\section{Interaction parameter from the lattice parameter difference}

\subsection{Premises and general statement}

Let two zinc-blende compounds AC and BC form a solution film A$_x$B$_{1-x}$C, where $x$ is the fraction of group-III sites occupied by A. Enthalpies are counted per pair, that is, per C atom together with its one A or B atom, and relative to separated atoms. The model rests on three premises.

\begin{enumerate}
\item The bonding enthalpy depends on the cubic lattice parameter $a$ alone, with one constant $K>0$ for both compounds and for their solution:
\begin{equation}
h(a)=-K\,a^{-5/2}.
\label{eq:bond}
\end{equation}
\item The lattice parameter follows Vegard's law,
\begin{equation}
a(x)=x\,a_A+(1-x)\,a_B .
\label{eq:vegard}
\end{equation}
\item The film is unstrained and has this one lattice parameter throughout.
\end{enumerate}

The mixing enthalpy compares the solution with the same atoms in unstrained AC and BC:
\begin{equation}
\Delta h(x)=h\bigl(a(x)\bigr)-x\,h(a_A)-(1-x)\,h(a_B).
\label{eq:mix}
\end{equation}
The separated atoms are the same on both sides of the comparison, so their enthalpy cancels. With
\begin{equation}
\bar a=\frac{a_A+a_B}{2},\qquad
\delta=\frac{a_A-a_B}{2\bar a},\qquad |\delta|<1,
\label{eq:delta}
\end{equation}
the general statement is that, to leading order in $\delta$,
\begin{equation}
\Delta h(x)=W\,x(1-x),\qquad
W=\frac{35}{8}\,\frac{K\,(a_A-a_B)^2}{\bar a^{\,9/2}},
\label{eq:W}
\end{equation}
where $35/8=$ 4.375. The interaction parameter $W$ is positive for either sign of $a_A-a_B$.

\subsection{The smallest cell that tests both factors}

A periodic cell with $N$ group-III sites, $n$ of them occupied by A, has composition $x=n/N$. A test of Eq.~(\ref{eq:W}) must check the coefficient $W$ and also the dependence on $x(1-x)$. For $N=2$ the one nonzero value of $x(1-x)$ is $1/4$, and for $N=3$ it is $2/9$. For $N=4$ there are two nonzero values, $3/16$ and $1/4$. Four sites are therefore the smallest number that serves, and they are the group-III sites of the conventional cubic cell of zinc blende.

Repeated periodically, the cell has the lattice parameter
\begin{equation}
a_n=\frac{n\,a_A+(4-n)\,a_B}{4}
=\bar a\left[1+\frac{(n-2)\,\delta}{2}\right],\qquad n=0,\dots,4,
\label{eq:an}
\end{equation}
and the enthalpy $-4K a_n^{-5/2}$. All arrangements with the same $n$ have the same enthalpy, so the cell has five levels. Division by four and insertion into Eq.~(\ref{eq:mix}) give the mixing enthalpies per pair, $\Delta h_n=K\bar a^{-5/2}g_n$, with $g_0=g_4=0$ and
\begin{align}
g_1&=\tfrac14(1+\delta)^{-5/2}+\tfrac34(1-\delta)^{-5/2}-\bigl(1-\tfrac{\delta}{2}\bigr)^{-5/2},
\label{eq:g1}\\
g_2&=\tfrac12(1+\delta)^{-5/2}+\tfrac12(1-\delta)^{-5/2}-1,
\label{eq:g2}\\
g_3&=\tfrac34(1+\delta)^{-5/2}+\tfrac14(1-\delta)^{-5/2}-\bigl(1+\tfrac{\delta}{2}\bigr)^{-5/2}.
\label{eq:g3}
\end{align}
These closed forms contain no expansion in $\delta$. Exchange of the two compounds turns $\delta$ into $-\delta$ and $g_1$ into $g_3$.

The binomial series
\begin{equation}
(1+u)^{-5/2}=1-\frac52u+\frac{35}{8}u^2-\frac{105}{16}u^3+\cdots,\qquad |u|<1,
\label{eq:series}
\end{equation}
now shows how the result arises. In each $g_n$ the constant terms cancel, and the linear terms cancel because of Vegard's law. What remains is
\begin{equation}
g_1=\frac{105}{32}\delta^2+O(\delta^3),\qquad
g_2=\frac{35}{8}\delta^2+O(\delta^4),\qquad
g_3=\frac{105}{32}\delta^2+O(\delta^3).
\label{eq:gseries}
\end{equation}
The leading coefficients stand in the ratio $3:4:3$, which is the ratio of $x(1-x)$ at $x=1/4,\,1/2,\,3/4$. Division by $x(1-x)$ gives the same coefficient three times,
\begin{equation}
W=\frac{35}{2}\,K\bar a^{-5/2}\delta^2 ,
\label{eq:Wdelta}
\end{equation}
and substitution of $\delta$ from Eq.~(\ref{eq:delta}) turns this into the $W$ of Eq.~(\ref{eq:W}).

\subsection{Comparison with the general statement}

For arbitrary $x$, the last two terms of Eq.~(\ref{eq:mix}) subtract the straight line through the points $(a_B,h(a_B))$ and $(a_A,h(a_A))$, evaluated at $a(x)$. The remainder theorem of linear interpolation applies, since $h$ is twice continuously differentiable for $a>0$. For $a_A\neq a_B$ and $0<x<1$ there is a length $\xi$ strictly between $a_A$ and $a_B$ such that
\begin{equation}
\Delta h(x)=\tfrac12\,h''(\xi)\,\bigl[a(x)-a_A\bigr]\bigl[a(x)-a_B\bigr].
\label{eq:rem}
\end{equation}
The two brackets are $-(1-x)(a_A-a_B)$ and $x(a_A-a_B)$, and the second derivative is $h''(\xi)=-\tfrac{35}{4}K\xi^{-9/2}$. Hence
\begin{equation}
\Delta h(x)=W\,x(1-x)\left(\frac{\bar a}{\xi}\right)^{9/2}.
\label{eq:exact}
\end{equation}
The ratio of the full mixing enthalpy to its leading term,
\begin{equation}
r(x)=\frac{\Delta h(x)}{W\,x(1-x)},
\label{eq:r}
\end{equation}
is therefore bounded at every composition by
\begin{equation}
(1+|\delta|)^{-9/2}<r(x)<(1-|\delta|)^{-9/2}.
\label{eq:bounds}
\end{equation}
Both bounds tend to 1 as $\delta\to0$, which proves Eq.~(\ref{eq:W}) for all $x$ at once. The four-site cell samples this general result at three interior compositions.

The series (\ref{eq:series}), carried to fourth order, also gives the corrections:
\begin{equation}
r(x)=1-\frac32(2x-1)\,\delta+\frac{33}{16}\bigl[1+(2x-1)^2\bigr]\delta^2+O(\delta^3).
\label{eq:corr}
\end{equation}
The first correction is odd about $x=1/2$. It raises the mixing enthalpy on the side rich in the compound with the smaller lattice parameter and lowers it on the other side. At $x=1/2$ it vanishes, so the leading term is there correct up to a relative error of second order.

The choice of $\bar a$ in the denominator of $W$ matters at the same order. With $a_B$ in its place, $W$ would be multiplied by $(1-\delta)^{-9/2}$, and a correction linear in $\delta$ would appear at $x=1/2$ as well.

\subsection{Numbers for two model films}

The nearly matched model film has the assumed lattice parameters $a_A=$ 5.66~\AA{} and $a_B=$ 5.65~\AA. The constant $K$ is fixed by an assumed bonding enthalpy of magnitude $K\bar a^{-5/2}=$ 6.5~eV per pair at the mean lattice parameter of this film. A second, mismatched model film keeps $K$ and $a_B$ but has the assumed value $a_A=$ 6.05~\AA. All numbers below belong to these models.

The values of $\delta$ are 0.0884\,\% and 3.42\,\%. Equation~(\ref{eq:W}) gives $W=$ 0.0889~meV for the nearly matched film and $W=$ 122~meV for the mismatched one. The table compares the closed forms (\ref{eq:g1})--(\ref{eq:g3}) with the leading term.

\begin{center}
\begin{tabular}{llccc}
\hline
Film & $x$ & $\Delta h_n$ (meV) & $W x(1-x)$ (meV) & $r$ \\
\hline
nearly matched & $1/4$ & 0.0167 & 0.0167 & 1.000665 \\
nearly matched & $1/2$ & 0.0222 & 0.0222 & 1.000002 \\
nearly matched & $3/4$ & 0.0167 & 0.0167 & 0.999339 \\
mismatched & $1/4$ & 23.6 & 22.9 & 1.0287 \\
mismatched & $1/2$ & 30.6 & 30.5 & 1.0024 \\
mismatched & $3/4$ & 22.4 & 22.9 & 0.9773 \\
\hline
\end{tabular}
\end{center}

In both films $r$ exceeds 1 at $x=1/4$ and falls below 1 at $x=3/4$, in accord with the sign of the linear term in Eq.~(\ref{eq:corr}) for $\delta>0$. For the mismatched film the bounds (\ref{eq:bounds}) are 0.8596 and 1.1695, and its three ratios lie between them.

How well does the leading term represent the full mixing enthalpy at compositions other than the three of the cell? The plot shows $r(x)$ for the two model films, with $\delta$ fixed at 0.0884\,\% and 3.42\,\%, and the cell values of the mismatched film as points. For the mismatched film $r$ falls steadily with $x$ and passes through 1 just beyond $x=1/2$, whereas for the nearly matched film it stays close to 1 throughout.

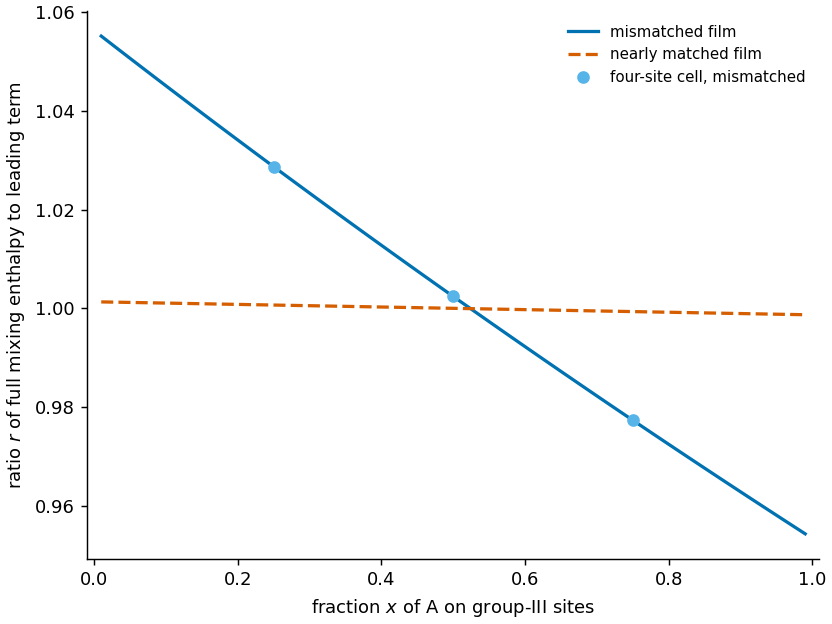

\subsection{Consequences for the deposit}

In a large crystal that obeys the three premises, the enthalpy depends on composition alone. All arrangements of A and B at given $x$ are then equally probable, and the configurational entropy is that of ideal mixing. With this entropy as the whole entropy of mixing, and with the leading-order enthalpy, the Gibbs energy of mixing per pair is
\begin{equation}
\Delta g=W\,x(1-x)+k_BT\bigl[x\ln x+(1-x)\ln(1-x)\bigr],
\label{eq:gibbs}
\end{equation}
and its curvature is
\begin{equation}
\frac{\partial^2\Delta g}{\partial x^2}=\frac{k_BT}{x(1-x)}-2W .
\label{eq:curv}
\end{equation}
Since $x(1-x)\le1/4$, the curvature is positive at every composition if
\begin{equation}
T>T_c=\frac{W}{2k_B}.
\label{eq:Tc}
\end{equation}
Above $T_c$ an unstrained film is thus stable against separation into two unstrained solutions. The model values are $T_c=$ 0.516~K for the nearly matched film and $T_c=$ 709~K for the mismatched one. Both lie below a deposition temperature of 900~K.

The same $W$ enters the equilibrium with the gas. The excess chemical potential of AC in the solution, relative to pure AC, is
\begin{equation}
k_BT\ln\gamma_{AC}
=\left[1+(1-x)\frac{\partial}{\partial x}\right]W\,x(1-x)
=W(1-x)^2 .
\label{eq:gamma}
\end{equation}
Consider a reaction that deposits one AC pair from ideal gases. Let $Q$ be the quotient of the gas pressures, products over reactants, each relative to the standard pressure, and let $K_p$ be the equilibrium constant for deposition of pure AC. Equilibrium with the solution requires
\begin{equation}
Q\,x\,\gamma_{AC}=K_p .
\label{eq:gas}
\end{equation}
A lattice parameter difference makes $\gamma_{AC}>1$ for $x<1$ and so lowers the equilibrium quotient by the factor $1/\gamma_{AC}$ relative to an ideal solution. At 900~K and $x=1/2$ the coefficient $\gamma_{AC}$ is 1.00029 for the nearly matched film and 1.483 for the mismatched one.

\subsection{Role of the common lattice parameter}

The four-site cell also shows what the third premise contributes. Suppose that the cells of a large crystal are occupied at random and that each cell takes the lattice parameter $a_n$ of its own occupation, without constraint from its neighbours. The average lattice parameter still follows Vegard's law. To leading order the mixing enthalpy is now the binomial average of the cell values,
\begin{equation}
\sum_{n=0}^{4}\binom4n x^n(1-x)^{4-n}\,W\,\frac{n(4-n)}{16}
=\frac34\,W\,x(1-x).
\label{eq:local}
\end{equation}
For cells of $N$ sites the variance of $n/N$ is $x(1-x)/N$, and the factor $3/4$ becomes $1-1/N$. The value of $W$ in Eq.~(\ref{eq:W}) is recovered for $N\to\infty$, where the fluctuations of composition between cells vanish and all cells share one lattice parameter.